# Fast writing without read disturb: how the voltage–time condition responds

**The question.** An Al₂O₃ cell with a gap $d$ = 1 nm is written in $t_p$ = 1 µs. It is read at $V_r$ = 0.2 V and has to keep its state for $t_*$ = 10⁵ s under that bias. Reading and writing both take place at $T_0$ = 300 K. If one parameter of the cell or one operating condition is changed, in which direction and how far do the write time, the disturb time and the write voltage move?

## Notes on the condition

**What "hop-limited" means here.** The cell is represented by one ion of charge $q=ze>0$ on a chain of wells numbered 0 to $N$, with spacing $a$ and $Na=d$. The ion starts in well 0 and cannot move back beyond it. The cell has switched when the ion first reaches well $N$. Three premises fix the motion.

1. The voltage $V\ge 0$ falls entirely across the gap, and the force on the ion is $qV/d$. Reading and writing have the same polarity.
2. At zero voltage each barrier has height $E$, with its top midway between two wells. Wells and tops keep their positions in the field, as in a sawtooth profile.
3. Hops are independent random events with rate $\nu\exp(-\text{barrier}/kT)$, where $k$ is Boltzmann's constant. The attempt frequency $\nu$ is independent of voltage and temperature, $T$ is constant during each operation, and the barrier remains large compared with $kT$.

The assumed parameters are $z$ = 2, $a$ = 0.25 nm and $E$ = 1.2 eV, so that $N=4$. We also assume $\nu=k\theta_D/h$, with $h$ Planck's constant and $\theta_D$ = 1047 K the Debye temperature of corundum (compiled value, Wikipedia). This gives $\nu$ = 2.18 × 10¹³ s⁻¹. All results below belong to this model cell and are not properties of Al₂O₃.

**Where the 2 in the coupling comes from.** Between a well and the next top the ion travels $a/2$, and the field does the work $(qV/d)(a/2)$. The forward barrier falls by that amount and the backward barrier rises by the same amount. The two rates are

$$\Gamma_\pm=\nu\exp\left[-\frac{E\mp cV}{kT}\right],\qquad c=\frac{qa}{2d}. \tag{1}$$

In the model cell each volt lowers the forward barrier by 0.250 eV.

**What the prefactor contains, and where the backward hops went.** Let $\tau_n$ be the mean time needed to get from well $n$ to well $n+1$ for the first time. For $n\ge1$ the ion waits $1/(\Gamma_++\Gamma_-)$ on average. With probability $\Gamma_-/(\Gamma_++\Gamma_-)$ it then falls back and needs a further $\tau_{n-1}+\tau_n$. Solving this balance for $\tau_n$ gives

$$\tau_n=\frac{1}{\Gamma_+}+\rho\,\tau_{n-1},\qquad \tau_0=\frac1{\Gamma_+},\qquad \rho=\frac{\Gamma_-}{\Gamma_+}=e^{-2cV/kT}.$$

Hence $\tau_n=(1+\rho+\dots+\rho^n)/\Gamma_+$. The sum from $n=0$ to $N-1$ is the mean switching time,

$$t=B\,t_0\exp\left[\frac{E-cV}{kT}\right],\qquad t_0=\frac N\nu,\qquad B=\sum_{j=0}^{N-1}\left(1-\frac jN\right)\rho^j. \tag{2}$$

Comparison with the geometric series shows that $1\le B\le 1/(1-\rho)$ for $V>0$, so $B$ tends to 1 when $2cV\gg kT$. At the read voltage $B$ = 1.016, and at a higher voltage it is closer to 1. From here on we set $B=1$, which underestimates each time by its own factor $B$. The prefactor is $t_0$ = 1.83 × 10⁻¹³ s.

**Why the prefactor drops out.** A read disturb is the same passage as a write, made at voltage $V_r$ and temperature $T_r$ instead of $V_w$ and $T_w$. Call the two mean times $t_r$ and $t_w$, and measure each remaining barrier in units of its own thermal energy:

$$L_r=\ln\frac{t_r}{t_0}=\frac{E-cV_r}{kT_r},\qquad L_w=\ln\frac{t_w}{t_0}=\frac{E-cV_w}{kT_w}.$$

Both contain the same $t_0$, and subtraction gives the voltage–time relation

$$\Lambda\equiv\ln\frac{t_r}{t_w}=\frac{E-cV_r}{kT_r}-\frac{E-cV_w}{kT_w}. \tag{3}$$

If both temperatures equal $T$, the barrier height cancels too:

$$\Lambda=\frac{c\,(V_w-V_r)}{kT}=\frac{qa\,(V_w-V_r)}{2d\,kT}. \tag{4}$$

**How an equality becomes a condition.** The requirements are $t_w\le t_p$ and $t_r\ge t_*$. With $L_p=\ln(t_p/t_0)$ and $L_*=\ln(t_*/t_0)$, the first bounds the barrier from above and the second bounds it from below:

$$cV_r+kT_rL_*\;\le\;E\;\le\;cV_w+kT_wL_p. \tag{5}$$

A barrier that satisfies both exists if and only if

$$V_w-V_r\;\ge\;\frac{kT_rL_*-kT_wL_p}{c}. \tag{6}$$

At equal temperatures the right side is $(kT/c)\Lambda_*$, where $\Lambda_*=\ln(t_*/t_p)$ = 25.3. At $T_0$ each factor of ten in the time ratio costs 0.238 V, and the two voltages must differ by at least 2.62 V.

**The reference cell.** The voltage that writes in the mean time $t_p$ follows from $L_w=L_p$:

$$V_w=\frac{E-kT_wL_p}{c}. \tag{7}$$

With $L_p$ = 15.5 this is $V_w$ = 3.20 V, which leaves a barrier of 0.401 eV during the write. On the read side $L_r$ = 44.5 and $t_r$ = 3.82 × 10⁶ s. The ratio has $\Lambda$ = 29.0, above $\Lambda_*$, and the cell meets the read requirement by a factor of 38.2. At these voltages the window (5) runs from 1.11 eV up to the assumed 1.2 eV.

**What is held fixed.** A change can be made with both voltages held, or with the write voltage retuned by (7) to restore the write time. Retuning leaves $t_r$ alone, since $L_r$ contains neither $V_w$ nor $T_w$. Below, $\Delta\Lambda$ is the change before any retuning. Its first-order value follows from the differential of (3):

$$\begin{aligned}\mathrm d\Lambda={}&\left(\frac1{kT_r}-\frac1{kT_w}\right)\mathrm dE+\left(\frac{V_w}{kT_w}-\frac{V_r}{kT_r}\right)\mathrm dc\\&+\frac{c}{kT_w}\,\mathrm dV_w-\frac{c}{kT_r}\,\mathrm dV_r+\frac{L_w}{T_w}\,\mathrm dT_w-\frac{L_r}{T_r}\,\mathrm dT_r.\end{aligned} \tag{8}$$

Each of the following changes starts from the reference cell.

## Notes on the changes

### 1. The barrier is raised by 0.1 eV

*Reasoning.* The same energy $\Delta E$ is added to the read barrier and to the write barrier. At equal temperatures both logarithms grow by $\Delta E/kT_0$ = 3.87. Both operations slow down by one common factor, and their ratio stays where it was.

*Calculation.* The factor is 47.9, so that $t_w$ = 47.9 µs and $t_r$ = 1.83 × 10⁸ s, with $\Delta\Lambda=0$. Restoring the write time takes an extra $\Delta E/c$ = 0.400 V. After retuning, the ratio has grown by the factor 47.9, which by (4) is the gain due to the larger voltage difference. The higher barrier serves to move the window of times, and the higher voltage serves to widen it.

### 2. The read voltage is raised by 0.1 V

*Reasoning.* The read barrier falls by $c\,\Delta V_r$ and the write is untouched, so $\Lambda$ falls. The energy $c\,\Delta V_r$ = 0.0250 eV is close to $kT_0$ = 0.0259 eV, so $\ln t_r$ should drop by about 1. Because (3) is linear in $V_r$, the first-order prediction is also the full change.

*Calculation.* We find $\Delta\Lambda$ = −0.967 and $t_r$ = 1.45 × 10⁶ s, which still exceeds $t_*$. The reserve $\Lambda-\Lambda_*$ is used up at a read voltage of $V_r+(kT_0/c)(\Lambda-\Lambda_*)$ = 0.577 V.

By (8), a volt added to the write has the same effect on $\Lambda$ as a volt taken from the read. For equal fractional errors in the two supplies, the write supply therefore matters more, by the factor $V_w/V_r$ = 16.0.

### 3. The gap is widened by one hop, to 1.25 nm

*Reasoning.* The field is weaker and the path longer, so both operations slow down. The barrier lowering that is lost is proportional to the applied voltage. The write loses more than the read, and $\Lambda$ falls. To first order, (4) gives $\Delta\Lambda\approx-\Lambda\,\Delta d/d$ = −7.24.

*Calculation.* Now $N=5$, so $c$ is multiplied by 4/5 and $t_0$ by 5/4. The full change is $\Delta\Lambda=-\Lambda/5$ = −5.79, smaller in magnitude than the estimate because $1/d$ is convex. The write time grows by a factor of 604, the disturb time by a factor of 1.84. In terms of the reference values of $V_w$ and $c$, the retuned voltage is

$$V_w'=\frac54\left(V_w+\frac{kT_0}{c}\ln\frac54\right),$$

or 4.02 V. The factor in front restores the field, and the logarithmic term makes up for the fifth hop.

*Consequence for variability.* Treat $d$ as continuous. Since $t_0\propto d$ and $c\propto1/d$, equation (2) with $B=1$ gives

$$\frac{\partial\ln t}{\partial\ln d}=1+\frac{cV}{kT}.$$

This is 31.9 for writing and 2.93 for reading. In a set of cells with a small spread of gaps, the spread of $\ln t_w$ is 10.9 times that of $\ln t_r$.

### 4. The ion carries one charge instead of two

*Reasoning.* Halving $q$ halves $c$ and leaves $t_0$ unchanged. Charge and voltage enter (1) through their product, so this change is equivalent to halving both voltages. It must halve $\Lambda$ and double the write voltage needed.

*Calculation.* We find $\Delta\Lambda$ = −14.5. At the old voltage the write takes 5.14 s, and the retuned voltage is 6.39 V. With $B=1$ the disturb time grows by a factor of 2.63. This is smaller than the factor for the write time, because the field removed little of the read barrier to begin with. The weaker bias also raises the backward-hop factor for reading to $B$ = 1.12, and the disturb time calculated with $B=1$ is low by that factor.

### 5. The whole cell is warmed to 350 K

*Reasoning.* Both operations speed up. Each logarithm changes by about $-L\,\Delta T/T_0$, in proportion to the barrier that remains. The read barrier is 2.87 times the write barrier, so the disturb gains more speed than the write and $\Lambda$ falls. The first-order size is $-\Lambda\,\Delta T/T_0$ = −4.83.

*Calculation.* At the new temperature $T$, equation (4) gives $\Delta\Lambda=-\Lambda(1-T_0/T)$ = −4.14. The write is faster by a factor of 9.17 and the disturb by a factor of 575. The disturb time of 6650 s now falls short of $t_*$. It reaches $t_*$ at the temperature $T_0L_r/L_*$ = 327 K, with $L_r$ taken from the reference cell.

The retuned write voltage drops to 2.93 V, whereas the least voltage difference allowed by (6) rises to 3.06 V. These opposite trends answer different questions: (7) keeps the barrier fixed, and (6) lets it be chosen to protect the read. At the given read voltage the warm cell needs a barrier of at least 1.28 eV, and with it a write voltage of at least 3.26 V.

### 6. The write alone is made hot, at 450 K

*Reasoning.* Take the write temperature as prescribed, and let the cell return to $T_0$ before it is read. The write speeds up and the disturb does not, so $\Lambda$ rises. By (8) the initial gain is $L_w/T_0$ = 0.0517 per kelvin, compared with a loss of $L_r/T_0$ = 0.148 per kelvin for heating during the read. Linear extrapolation gives 7.76. This overestimates the gain, because $1/T_w$ falls more and more slowly.

*Calculation.* With the reference value $L_w=L_p$, equation (3) gives

$$\Delta\Lambda=L_p\left(1-\frac{T_0}{T_w}\right),$$

which is 5.17. The write time falls to 5.68 ns, and the remaining barrier is 10.3 times $kT_w$. If the gain is spent on voltage instead of speed, (7) lowers the write voltage by $k(T_w-T_0)L_p/c$ = 0.802 V, to 2.39 V.

The voltage difference is then 2.19 V, below the equal-temperature minimum of 2.62 V, yet both requirements are met. The hot write has reduced the right side of (6) to 1.82 V.

*Consequence for change 1.* With $T_w>T_r$ the coefficient of $\mathrm dE$ in (8) is positive. Raising the barrier by 0.1 eV at fixed voltages now increases $\Lambda$ by 1.29, where at equal temperatures it had no effect.

### 7. The barrier is rounded

*Reasoning.* Replace premise 2 by an assumed sinusoidal profile of the same height and period, keeping $\nu$. With $x$ measured from a zero-field well, the energy is

$$U(x)=\frac E2\left(1-\cos\frac{2\pi x}{a}\right)-\frac{qVx}{d}.$$

The field now draws each well and the next top towards each other. Both are stationary points of $U$, so an increment $\mathrm dV$ lowers the barrier by $q\,\mathrm dV/d$ times their separation. That separation is less than $a/2$ and shrinks as $V$ grows. The lowering therefore falls short of $cV$, by more for writing than for reading, and $\Lambda$ falls.

*Calculation.* Put $s=2cV/(\pi E)$, with $0\le s<1$. The stationary points obey $\sin(2\pi x/a)=s$ and lie $(a/\pi)\arccos s$ apart. Their energy difference is

$$E_b=E\left(\sqrt{1-s^2}-s\arccos s\right)=E-cV+\tfrac12Es^2+O(s^4). \tag{9}$$

This barrier takes the place of $E-cV$ in (2) and (3). Neighbouring wells still differ in energy by $2cV$, so $\rho$ is unchanged. With $s_w$ = 0.424 for writing and $s_r$ = 0.0265 for reading, the quadratic term predicts $\Delta\Lambda\approx-E(s_w^2-s_r^2)/(2kT_0)$ = −4.15. The full form of (9) gives −4.22.

The write time grows by a factor of 69.1 and the disturb time by a factor of 1.02. Solving $E_b=kT_0L_p$ gives a retuned voltage of 3.83 V. In this cell at the reference voltages, replacing the sawtooth by a sinusoid of the same height thus lengthens the write time by more than a factor of ten and the disturb time by 2%.

### 8. The requirements are put on probabilities

*Reasoning.* Keep the reference cell, but demand that a write pulse of length $t_p$ fail, and that a read of length $t_*$ disturb, each with probability at most $p$ = 10⁻⁶. The pulse must now outlast the slow passages, and the read must end before the fast ones. The mean write time has to be shorter and the mean disturb time longer than before, so the required $\Lambda$ rises.

*Calculation.* With backward hops omitted, the hops form a Poisson process. If the mean switching time is $t$, the expected number of events in a time $u$ is $y=Nu/t$. The cell has switched once at least $N$ events have occurred, which has probability

$$P(y)=1-e^{-y}\sum_{j=0}^{N-1}\frac{y^j}{j!}.$$

Define $y_r$ by $P(y_r)=p$ and $y_w$ by $1-P(y_w)=p$. The requirements become $t_r\ge Nt_*/y_r$ and $t_w\le Nt_p/y_w$, and together they demand

$$\Lambda\ge\Lambda_*+\ln\frac{y_w}{y_r}. \tag{10}$$

For a first estimate, $P\approx y^N/N!$ at small $y$ gives $y_r\approx(N!\,p)^{1/N}$, and keeping just the exponential in the late tail gives $y_w\approx\ln(1/p)$. The extra term is then 5.29. Solving the two equations in full gives $y_r$ = 0.0710 and $y_w$ = 21.4, and an extra term of 5.71.

The required $\Lambda$ becomes 31.0, above the available 29.0. By (4), no choice of barrier height closes this shortfall at the reference voltages. The least voltage difference grows by 0.590 V, and both probabilities equal $p$ for $E$ = 1.21 eV and $V_w$ = 3.41 V.

## The responses side by side

The table collects the changes that act on the mean times. The columns $\Delta\Lambda$ and $t_w$ refer to the reference write voltage, and the last column gives the voltage that restores $t_w=t_p$.

| Change | $\Delta\Lambda$ | $t_w$ (s) | $t_r$ (s) | Retuned $V_w$ (V) |
|---|---|---|---|---|
| Reference cell | 0 | 1.00 × 10⁻⁶ | 3.82 × 10⁶ | 3.20 |
| 1. Higher barrier | 0 | 4.79 × 10⁻⁵ | 1.83 × 10⁸ | 3.60 |
| 2. Higher read voltage | −0.967 | 1.00 × 10⁻⁶ | 1.45 × 10⁶ | 3.20 |
| 3. Wider gap | −5.79 | 6.04 × 10⁻⁴ | 7.04 × 10⁶ | 4.02 |
| 4. Half the charge | −14.5 | 5.14 | 1.01 × 10⁷ | 6.39 |
| 5. Warm cell | −4.14 | 1.09 × 10⁻⁷ | 6650 | 2.93 |
| 6. Hot write | 5.17 | 5.68 × 10⁻⁹ | 3.82 × 10⁶ | 2.39 |
| 7. Rounded barrier | −4.22 | 6.91 × 10⁻⁵ | 3.89 × 10⁶ | 3.83 |

Changes 1, 3, 4 and 7 break the write requirement and leave the read requirement satisfied, so a higher write voltage repairs them. Change 5 breaks the read requirement, which no write voltage can repair. Change 1 keeps $\Lambda$ above $\Lambda_*$ and still fails: the voltage condition (6) guarantees that a suitable barrier exists, and the barrier of the cell must in addition lie inside the window (5).

Equation (2) with $B=1$ makes $\ln t$ a straight line in $V$ with slope $-c/kT$, plotted here for the reference cell and for changes 1, 3, 4 and 5, each with the other parameters at their reference values. To meet both requirements, a line must pass on or above the marked point $t_*$ at $V_r$ = 0.2 V and on or below the marked point $t_p$ at the reference $V_w$ = 3.20 V. The higher barrier shifts the line upward without changing its slope, the wider gap and the halved charge flatten it so that it too misses the write limit, and warming flattens and lowers it so that it misses the read limit.

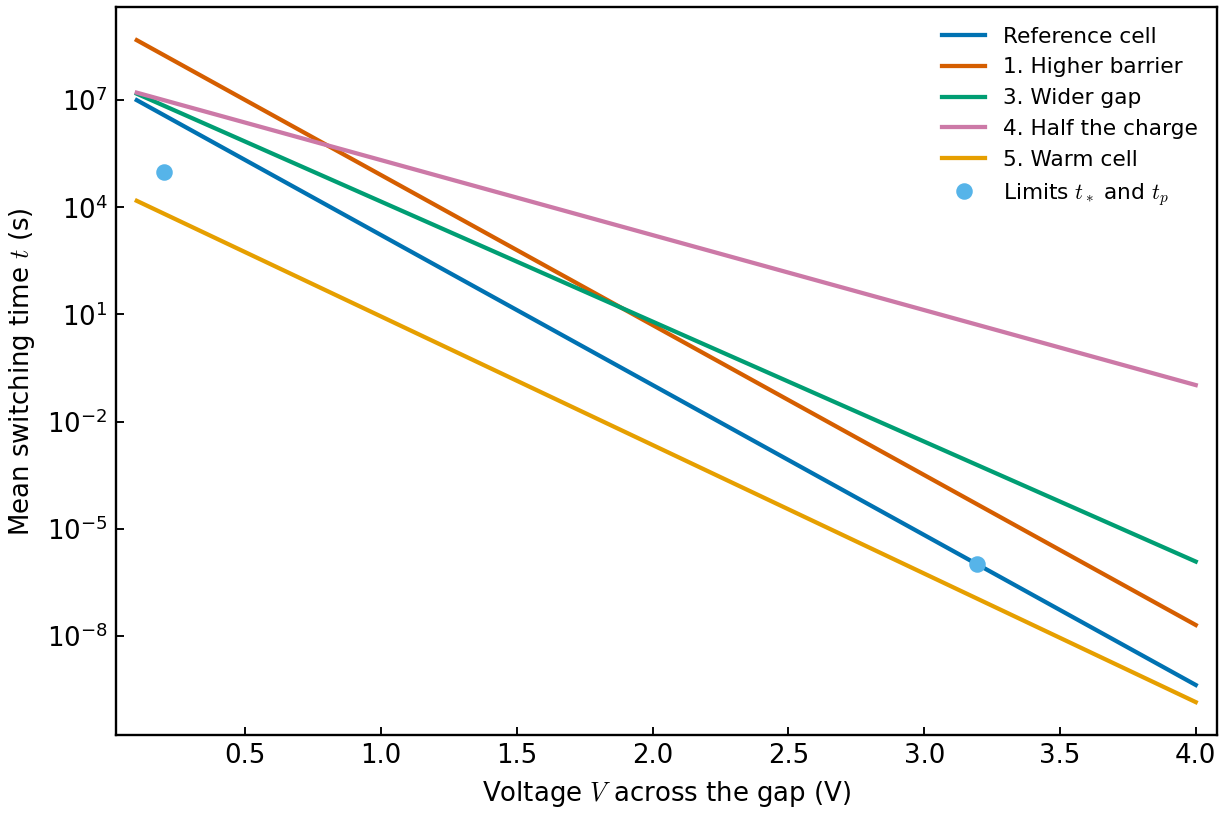

